# Crystal elements from goniometry: a wrong supplement and its repair

**The first reduction in these notes is wrong.** It sets $\alpha^*=180^\circ-\alpha$ in a triclinic cell and ends with a cell that does not reproduce the readings it was made from. Equations (1) to (3) come before the slip and are sound. The lines labelled W belong to the failed attempt.

## Conventions and readings

I take a right-handed basis $\mathbf a,\mathbf b,\mathbf c$ with lengths $a,b,c$ and volume $V=\mathbf a\cdot(\mathbf b\times\mathbf c)>0$. The interaxial angles are $\alpha$ between $\mathbf b$ and $\mathbf c$, $\beta$ between $\mathbf c$ and $\mathbf a$, and $\gamma$ between $\mathbf a$ and $\mathbf b$. A hat marks a unit vector. The reciprocal basis, with no factor $2\pi$, is

$$\mathbf a^*=\frac{\mathbf b\times\mathbf c}{V},\qquad \mathbf b^*=\frac{\mathbf c\times\mathbf a}{V},\qquad \mathbf c^*=\frac{\mathbf a\times\mathbf b}{V},$$

and its lengths are

$$a^*=\frac{bc\sin\alpha}{V},\qquad b^*=\frac{ca\sin\beta}{V},\qquad c^*=\frac{ab\sin\gamma}{V}.\tag{1}$$

The outward normal, or pole, of the face $(hkl)$ points along $\mathbf g_{hkl}=h\mathbf a^*+k\mathbf b^*+l\mathbf c^*$. I write $(hkl,h'k'l')$ for the angle between two poles, and each goniometer reading below is an angle of this kind. I take the faces as plane and their indices as already assigned. The pinacoid poles $(100)$, $(010)$, $(001)$ lie along the reciprocal axes, so the reciprocal angles are themselves readings:

$$\alpha^*=(010,001),\qquad \beta^*=(100,001),\qquad \gamma^*=(100,010).$$

Multiplying the three lengths by a common factor changes no angle between poles. The unknowns are therefore the five crystal elements $b/a$, $c/a$, $\alpha$, $\beta$, $\gamma$.

For the ratios I need two more faces. The vector $\mathbf g_{101}=\mathbf a^*+\mathbf c^*$ lies in the plane of $\mathbf a^*$ and $\mathbf c^*$, between them, so $(100,101)+(001,101)=\beta^*$. The components of $\mathbf a^*$ and $\mathbf c^*$ perpendicular to their sum must cancel:

$$a^*\sin(100,101)=c^*\sin(001,101).$$

By (1), $a^*/c^*=(c/a)\sin\alpha/\sin\gamma$, and hence

$$\frac ca=\frac{\sin\gamma}{\sin\alpha}\,\frac{\sin(001,101)}{\sin(100,101)}.\tag{2}$$

The same argument for $\mathbf g_{110}=\mathbf a^*+\mathbf b^*$ gives $(100,110)+(010,110)=\gamma^*$ and

$$\frac ba=\frac{\sin\beta}{\sin\alpha}\,\frac{\sin(010,110)}{\sin(100,110)}.\tag{3}$$

My trial crystal is a triclinic model with five made-up readings: $\alpha^*$ = 80°, $\beta^*$ = 70°, $\gamma^*$ = 75°, $(100,101)$ = 32° and $(100,110)$ = 35°. By subtraction, $(001,101)$ = 38° and $(010,110)$ = 40°. What remains is to get from the starred angles to the unstarred ones.

## The attempt (wrong)

**W1.** The faces $(010)$ and $(001)$ are both parallel to $\mathbf a$, so they meet in an edge along $\mathbf a$. The interior angle $A$ between the faces at this edge and the angle between their outward normals are supplementary: $\alpha^*=180^\circ-A$.

**W2.** The direction $\mathbf b$ lies in the face $(001)$, the direction $\mathbf c$ lies in the face $(010)$, and the angle between these directions is $\alpha$. So the angle between the faces is $A=\alpha$.

**W3.** Hence $\alpha^*=180^\circ-\alpha$, and likewise at the other two edges. With a subscript w for the results of this attempt,

$$\alpha_{\rm w}=180^\circ-\alpha^*,\qquad \beta_{\rm w}=180^\circ-\beta^*,\qquad \gamma_{\rm w}=180^\circ-\gamma^*.$$

**W4.** I put these angles into (2) and (3) to obtain the ratios.

The **wrong answer** is the cell with $\alpha_{\rm w}$ = 100.00°, $\beta_{\rm w}$ = 110.00°, $\gamma_{\rm w}$ = 105.00° and $a:b:c$ = 1 : 1.0693 : 1.1395.

## The symptom

A cell that solves the problem must return the five readings when I calculate its pole angles. Running W3 backwards would test nothing, because taking a supplement twice restores any angle. I need a route that does not use W2, and the metric matrix supplies one:

$$G=\begin{pmatrix}a^2&ab\cos\gamma&ac\cos\beta\\ ab\cos\gamma&b^2&bc\cos\alpha\\ ac\cos\beta&bc\cos\alpha&c^2\end{pmatrix}.\tag{4}$$

Each reciprocal basis vector has scalar product 1 with its own direct partner and 0 with the other two, so the metric of the reciprocal basis is $G^{-1}$. For two columns of indices $\mathbf h$ and $\mathbf k$, the angle $\theta$ between the poles then obeys

$$\cos\theta=\frac{\mathbf h^{\mathsf T}G^{-1}\mathbf k}{\sqrt{(\mathbf h^{\mathsf T}G^{-1}\mathbf h)(\mathbf k^{\mathsf T}G^{-1}\mathbf k)}}.\tag{5}$$

I fill $G$ with the elements from the attempt, taking $a$ as the unit of length, and evaluate (5). Here and below an error or misfit is the wrong value minus the right one.

| Pole angle | Reading (°) | From the wrong cell (°) | Misfit (°) |
|---|---|---|---|
| $(010,001)$ | 80 | 73.21 | -6.79 |
| $(100,001)$ | 70 | 66.00 | -4.00 |
| $(100,010)$ | 75 | 69.89 | -5.11 |
| $(100,101)$ | 32 | 30.22 | -1.78 |
| $(100,110)$ | 35 | 32.67 | -2.33 |

Each of the five readings is missed by more than a degree. The first three rows also tell me where to look. Stretching an axis does not turn any pinacoid, so the angles between pinacoid poles are independent of $a:b:c$. Their misfit cannot come from (2) or (3). It must come from the passage between starred and unstarred angles, W1 to W3.

## The faulty line

W1 is true. In a section perpendicular to the edge, each normal is at a right angle to the trace of its face, and the angle between the outward normals is the supplement of the interior angle.

**The fault is in W2.** The angle between two faces is measured between lines that lie in the faces and are *perpendicular to the common edge*. The axes $\mathbf b$ and $\mathbf c$ do lie in the two faces, but they make the angles $\gamma$ and $\beta$ with the edge. I must first remove their components along $\mathbf a$:

$$\mathbf b_\perp=\hat{\mathbf b}-\hat{\mathbf a}\cos\gamma,\qquad \mathbf c_\perp=\hat{\mathbf c}-\hat{\mathbf a}\cos\beta .$$

These vectors have lengths $\sin\gamma$ and $\sin\beta$, and their scalar product is $\cos\alpha-\cos\beta\cos\gamma$. The line that should have stood in place of W2 is therefore

$$\cos A=\frac{\cos\alpha-\cos\beta\cos\gamma}{\sin\beta\sin\gamma}.\tag{6}$$

For $\beta=\gamma=90^\circ$ this reduces to $A=\alpha$. In W2 I treated the edge as perpendicular to both other axes, and in W3 I did so for all three edges in turn.

## The mended derivation

### The two triangles are polar

On the unit sphere, the points $\hat{\mathbf a},\hat{\mathbf b},\hat{\mathbf c}$ are the vertices of a spherical triangle. Its *sides* are $\alpha,\beta,\gamma$. Its *vertex angles* are the angles $A,B,C$ between the planes that meet along the three axes. The pinacoid poles form a second triangle, with sides $\alpha^*,\beta^*,\gamma^*$ and vertex angles that I call $A^*,B^*,C^*$.

The vector $\mathbf a^*$ is perpendicular to $\mathbf b$ and $\mathbf c$, so it marks a pole of the great circle through them. Since $\mathbf a^*\cdot\mathbf a=1>0$, it is the pole on the same side of that circle as $\mathbf a$. The same holds for $\mathbf b^*$ and $\mathbf c^*$, and this is the definition of the polar triangle.

The relation is mutual, because $\mathbf a$ is in turn perpendicular to $\mathbf b^*$ and $\mathbf c^*$ and has a positive scalar product with $\mathbf a^*$. I may therefore exchange starred and unstarred quantities in any relation between the triangles. Applied to W1, this gives the pair

$$\alpha^*=180^\circ-A,\qquad \alpha=180^\circ-A^*.\tag{7}$$

A side of one triangle is the supplement of a vertex angle of the other. My slip paired a side with a side. The true supplement of $\alpha$ is $A^*$, the angle at the pole $(100)$ between the arcs that run to $(010)$ and to $(001)$.

### The cosine relation

By (7), $\cos\alpha^*=-\cos A$, and (6) becomes

$$\cos\alpha^*=\frac{\cos\beta\cos\gamma-\cos\alpha}{\sin\beta\sin\gamma}.\tag{8}$$

Exchanging the two triangles gives the form I need for reducing readings:

$$\cos\alpha=\frac{\cos\beta^*\cos\gamma^*-\cos\alpha^*}{\sin\beta^*\sin\gamma^*}.\tag{9}$$

The relations for the other angles follow by cyclic permutation. Each angle lies between $0^\circ$ and $180^\circ$, so its cosine fixes it without ambiguity. Equation (9) shows that all three pinacoid readings enter each interaxial angle.

### The sine relation

The determinant of (4) is $V^2=(abc)^2v^2$, where $v$ is the positive root of

$$v^2=1-\cos^2\alpha-\cos^2\beta-\cos^2\gamma+2\cos\alpha\cos\beta\cos\gamma .\tag{10}$$

From (8),

$$\sin^2\alpha^*=\frac{\sin^2\beta\sin^2\gamma-(\cos\beta\cos\gamma-\cos\alpha)^2}{\sin^2\beta\sin^2\gamma}=\frac{v^2}{\sin^2\beta\sin^2\gamma}.$$

In the last step I wrote the squared sines of the numerator in terms of cosines, after which the terms in $\cos^2\beta\cos^2\gamma$ cancel. All the sines are positive, so I can take the root and divide by $\sin\alpha$. The result is symmetric in the three angles, and therefore

$$\frac{\sin\alpha^*}{\sin\alpha}=\frac{\sin\beta^*}{\sin\beta}=\frac{\sin\gamma^*}{\sin\gamma}=\frac{v}{\sin\alpha\sin\beta\sin\gamma}\equiv K.\tag{11}$$

Exchanging the triangles gives $1/K=v^*/(\sin\alpha^*\sin\beta^*\sin\gamma^*)$, where $v^*$ is defined by (10) with starred angles.

### The five elements

By (11), $\sin\gamma/\sin\alpha=\sin\gamma^*/\sin\alpha^*$ and $\sin\beta/\sin\alpha=\sin\beta^*/\sin\alpha^*$. Equations (2) and (3) can thus be written in terms of readings:

$$\frac ca=\frac{\sin\gamma^*}{\sin\alpha^*}\,\frac{\sin(001,101)}{\sin(100,101)},\qquad \frac ba=\frac{\sin\beta^*}{\sin\alpha^*}\,\frac{\sin(010,110)}{\sin(100,110)}.\tag{12}$$

Three readings fix $\alpha,\beta,\gamma$ through (9), and two more fix $a:b:c$ through (12). Five independent angles thus determine the triclinic elements. The premises are that the pinacoid poles are not coplanar, $v^{*2}>0$, and that the other two poles lie inside their arcs: $0<(100,101)<\beta^*$ and $0<(100,110)<\gamma^*$.

For the trial crystal I find $K$ = 0.9892 and these elements:

| Element | Wrong attempt | Mended | Error |
|---|---|---|---|
| $\alpha$ (°) | 100.00 | 95.38 | 4.62 |
| $\beta$ (°) | 110.00 | 108.20 | 1.80 |
| $\gamma$ (°) | 105.00 | 102.44 | 2.56 |
| $b/a$ | 1.0693 | 1.0693 | 0 |
| $c/a$ | 1.1395 | 1.1395 | 0 |

Put into (4) and (5), the mended cell returns 80.00°, 70.00°, 75.00°, 32.00° and 35.00°, in the order of the first table. These are the five readings, so the symptom is gone.

The zeros in the last two rows hold for any cell. W3 makes $\sin\alpha_{\rm w}=\sin\alpha^*=K\sin\alpha$, and similarly for the other two angles. Each sine is off by the same factor $K$, which cancels from (2) and (3). Correct axial ratios are therefore no evidence that the angles were reduced correctly.

The volume has no such protection. At a given $a$ it is $V=a^3(b/a)(c/a)\,v$, and $v$ is 0.8690 for the wrong cell against 0.9136 for the mended one. The attempt makes the trial cell too small by 4.9 percent.

## The cells for which the slip does no harm

Suppose all three supplements in W3 give the true angles. Then $K=1$ by (11). I put $x=\cos\alpha$, $y=\cos\beta$, $z=\cos\gamma$, so that the starred cosines are $-x,-y,-z$. Squaring the statement $K=1$ and its starred counterpart $1/K=1$, and using (10), I get

$$Q-2xyz=0,\qquad Q+2xyz=0,$$

where

$$Q=x^2y^2(1-z^2)+y^2z^2+z^2x^2 .$$

The sum of the two equations gives $Q=0$. No term of $Q$ is negative and $1-z^2>0$, so $xy=yz=zx=0$. At least two of the three cosines must vanish.

Conversely, let two angles be right angles, say $\alpha=\gamma=90^\circ$. Then (8) and its permutations give $\alpha^*=\gamma^*=90^\circ$ and $\cos\beta^*=-\cos\beta$, which is W3. So W3 gives the right cell if and only if at least two interaxial angles are right angles. This covers monoclinic and orthorhombic cells on their conventional axes.

## Size of the error for the sulfur bipyramid

### The orthorhombic reduction

I now turn to the axial ratios of orthorhombic sulfur from its $\{111\}$ bipyramid. Having no measured angles, I use a model orthorhombic crystal with made-up readings. The numbers that follow belong to this model and are not data for sulfur.

With mutually perpendicular axes, the eight faces have poles along $(\pm1/a,\pm1/b,\pm1/c)$ in Cartesian components. Let $(n_1,n_2,n_3)$ be the unit pole of $(111)$. The angles between this pole and its three neighbours are

$$\theta_a=(111,\bar111),\qquad \theta_b=(111,1\bar11),\qquad \theta_c=(111,11\bar1).$$

Each neighbour has one component reversed. Thus $\cos\theta_a=1-2n_1^2$, or $n_1=\sin(\theta_a/2)$, and likewise for $n_2$ and $n_3$. Since $n_1:n_2:n_3=1/a:1/b:1/c$ and the squared components sum to 1,

$$\frac ba=\frac{\sin(\theta_a/2)}{\sin(\theta_b/2)},\qquad \frac ca=\frac{\sin(\theta_a/2)}{\sin(\theta_c/2)},\qquad \sum_{i=a,b,c}\sin^2\frac{\theta_i}{2}=1.\tag{13}$$

Symmetry has fixed three of the five elements, and two readings fix the rest. From the made-up values $\theta_a$ = 95° and $\theta_b$ = 74° I obtain $\theta_c$ = 35.76° and

$a:b:c$ = 1 : 1.2251 : 2.4017.

To send the same crystal through the faulty reduction I need its five pole angles. The three pinacoid angles are $90^\circ$. Dropping one component of the $(111)$ pole gives $\tan(100,101)=n_3/n_1$ and $\tan(100,110)=n_2/n_1$, so these two angles are 22.61° and 39.22°. W3 returns three right angles. W4 then returns $c/a=\cot(100,101)=n_1/n_3$ and $b/a=\cot(100,110)=n_1/n_2$, in agreement with (13).

**For the orthorhombic bipyramid the error is zero in all five elements.** This crystal cannot reveal the slip, however finely its angles are read.

### How the error grows when the axes tilt

I write the true angles as $90^\circ+\varepsilon_1$, $90^\circ+\varepsilon_2$, $90^\circ+\varepsilon_3$, with the $\varepsilon_i$ in radians in the expansions. W3 gives $\sin(\alpha_{\rm w}-90^\circ)=\cos\alpha^*$, so by (8)

$$\alpha_{\rm w}-\alpha=\arcsin\frac{\sin\varepsilon_1+\sin\varepsilon_2\sin\varepsilon_3}{\cos\varepsilon_2\cos\varepsilon_3}-\varepsilon_1 .$$

Through third order the argument of the arcsine is $\varepsilon_1+\varepsilon_2\varepsilon_3-\varepsilon_1^3/6+\varepsilon_1(\varepsilon_2^2+\varepsilon_3^2)/2$. The arcsine adds $\varepsilon_1^3/6$, which leaves

$$\alpha_{\rm w}-\alpha=\varepsilon_2\varepsilon_3+\tfrac12\varepsilon_1(\varepsilon_2^2+\varepsilon_3^2)+O(\varepsilon^4).\tag{14}$$

There is no first-order term. The leading error in one angle is the product of the departures of the *other two* from a right angle.

For numbers I keep the axial lengths and face indices of the model bipyramid and open all three interaxial angles to $90^\circ+\delta$, where $\delta$ is an assumed shear. Each angle then has the error

$$\Delta=\arcsin\frac{\sin\delta}{1-\sin\delta}-\delta=\delta^2+\delta^3+O(\delta^4).\tag{15}$$

I also want the misfit this produces in the bipyramid angle $\theta_c$. When the three interaxial angles share the cosine $t$, the metric is $G=DMD$, with $D=\mathrm{diag}(a,b,c)$ and $M=(1-t)I+tJ$. Here $I$ is the unit matrix and $J$ is the matrix with every entry 1. From $J^2=3J$ it follows that $M^{-1}=(I-wJ)/(1-t)$, with $w=t/(1+2t)$. The vectors $D^{-1}(1,1,\pm1)^{\mathsf T}$ are proportional to $(n_1,n_2,\pm n_3)^{\mathsf T}$, the $n_i$ keeping their orthorhombic values. With $s_\pm=n_1+n_2\pm n_3$, equation (5) becomes

$$\cos\theta_c=\frac{1-2n_3^2-w\,s_+s_-}{\sqrt{(1-w\,s_+^2)(1-w\,s_-^2)}}.\tag{16}$$

The true cell has $t=-\sin\delta$. The wrong cell has the same axial ratios and $t=-\sin\delta/(1-\sin\delta)$. Both need $t>-1/2$ to have a positive volume, so I keep to $0\le\sin\delta<1/3$.

| Assumed $\delta$ (°) | Error $\Delta$ (°) | Leading term $\delta^2$ (°) | True $\theta_c$ (°) | Misfit in $\theta_c$ (°) |
|---|---|---|---|---|
| 0 | 0 | 0 | 35.76 | 0 |
| 1 | 0.0178 | 0.0175 | 35.46 | −0.00544 |
| 5 | 0.479 | 0.436 | 34.06 | −0.191 |
| 10 | 2.13 | 1.75 | 31.77 | −1.21 |

The axial ratios are right in every row. The error in the interaxial angles vanishes for the orthorhombic bipyramid and grows from there as $\delta^2$. At a shear of 10° it is 2.13° in each angle, and the wrong cell predicts a bipyramid angle $\theta_c$ that is too small by 1.21°.

The error $\Delta$ in each interaxial angle and the misfit in $\theta_c$ are plotted against the shear $\delta$, with $a:b:c$ held at 1 : 1.2251 : 2.4017. Both leave zero with zero slope, so a nearly orthorhombic cell hides the slip well. As the axes tilt further, the leading term $\delta^2$ falls increasingly short of $\Delta$, and the cubic term of (15) makes up most of the difference.

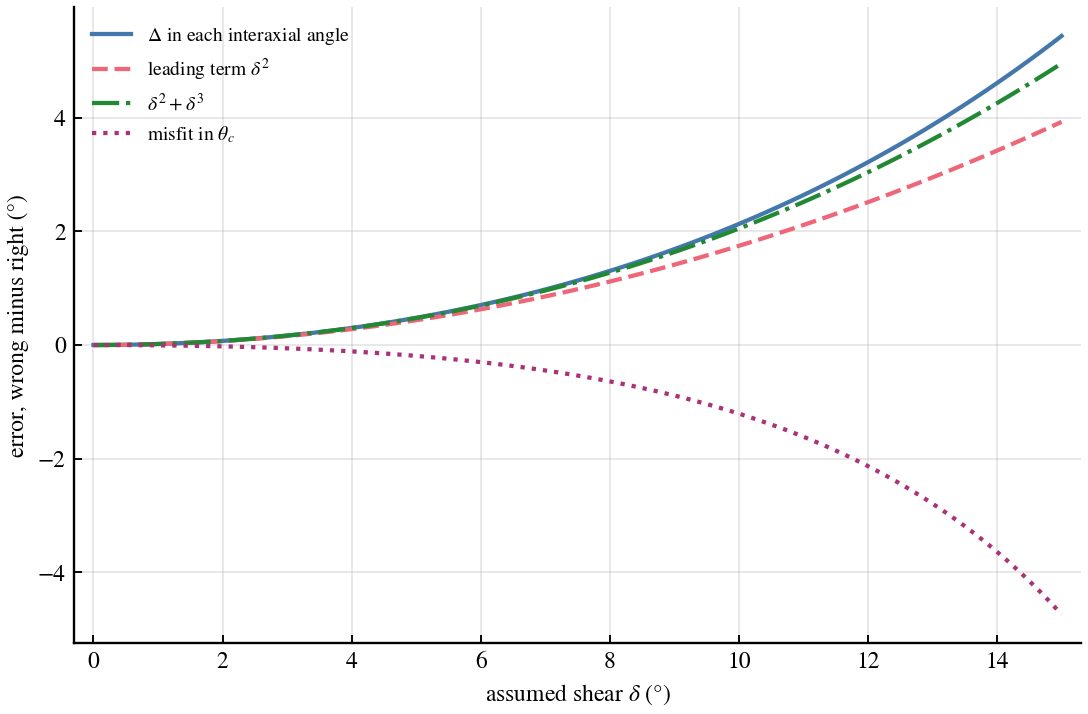

